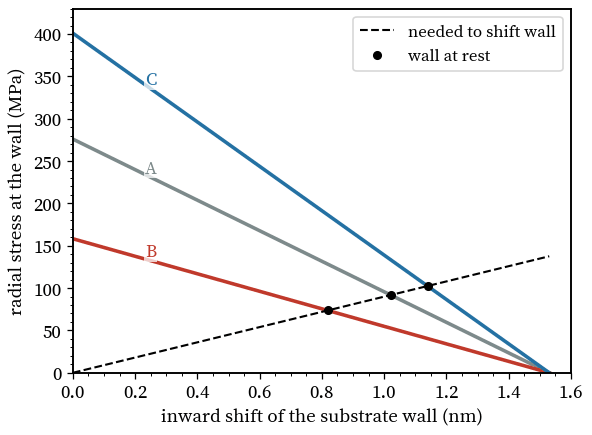

Follow a small sphere, 2.5 µm in radius, as it cools from 600 K to 300 K. It is bonded inside a large block of another material. The elastic and thermal constants are close to those of gallium nitride for the sphere (line A) and silicon for the block. Both are treated as isotropic and linearly elastic, and nothing is stressed at 600 K.

**Cut the sphere loose.** Imagine that the bond is absent during cooling. Sphere and cavity both shrink, but the sphere's expansion coefficient is larger by $2.04\times10^{-6}$ per kelvin. Over 300 K this gives a misfit strain

$$e = 2.04\times10^{-6}\times 300 = 6.12\times10^{-4}.$$

Multiplied by the radius, 2500 nm, that leaves a gap of 1.53 nm between sphere and wall. The horizontal axis measures how far the wall has moved into this gap, starting from where the cooled, empty cavity would have it.

**Stretch the sphere back to the wall.** Now pull the sphere outward until it touches the unmoved wall, and restore the bond. This is the left edge of the figure. The sphere is stretched equally in all directions, so each pull also contracts it along the other two. With Young's modulus $E$ and Poisson's ratio $\nu$, a strain $e$ in every direction therefore needs the stress

$$s = \frac{E\,e}{1-2\nu}.$$

For $E = 261.5$ GPa and $\nu = 0.21$ this is 276 MPa, the starting height of A.

**Let the wall go.** The sphere pulls the wall inward, and every step inward relieves some of its stretch. Its stress falls in a straight line, reaching zero when the wall has crossed the whole gap. Lines B and C belong to spheres with $E$ changed to 150 and 380 GPa and everything else kept. Stiffness sets how hard a sphere pulls, but it doesn't alter how far the sphere wants to shrink. That is why the three lines start at different heights and meet at one point on the axis.

**The block resists.** The dashed line shows the stress needed to hold the wall at each shift. It starts at zero because the empty cavity is relaxed. As the wall moves inward, the surrounding material is stretched radially and squeezed around the circumference, in amounts that cancel in volume. The block changes shape without changing density, so only its shear stiffness resists.

At any shift, the vertical distance from the dashed line up to the sphere's line is the pull left over to move the wall. Follow A to the right and watch this distance close. At the black dot it is gone. Further right the order is reversed, and the block would draw the wall back outward, so the resting place is stable.

**Where does the sphere settle?** Compare two heights: A at the left edge, and the dashed line at its right-hand end. The first is twice the second. Both lines span the same 1.53 nm, so A is twice as steep: the sphere is twice as stiff against wall movement as the block around it. The two must share the gap while carrying equal stress, so the softer partner gives way twice as much. The wall covers two thirds of the gap, and the sphere stays stretched by the remaining third. Check this against the position of A's dot.

The same division tells us what a stiffer sphere can achieve. From B to C, Young's modulus grows by a factor of about 2.5, yet the dots rise by only about 40%. A stiffer sphere drags the wall further and so loses more of its own stretch. Every resting point must lie on the dashed line, whatever the sphere is made of, and no sphere can pull the wall past the end of the gap. In the limit of a perfectly rigid sphere, its line would stand vertical at 1.53 nm, and the dot would sit at the dashed line's right-hand end. Read the height there: it is the largest stress this misfit can produce at the wall of this block. Sphere C already reaches about three quarters of it. Beyond that ceiling, a higher wall stress takes a larger misfit or a stiffer block, not a stiffer sphere.

The run behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
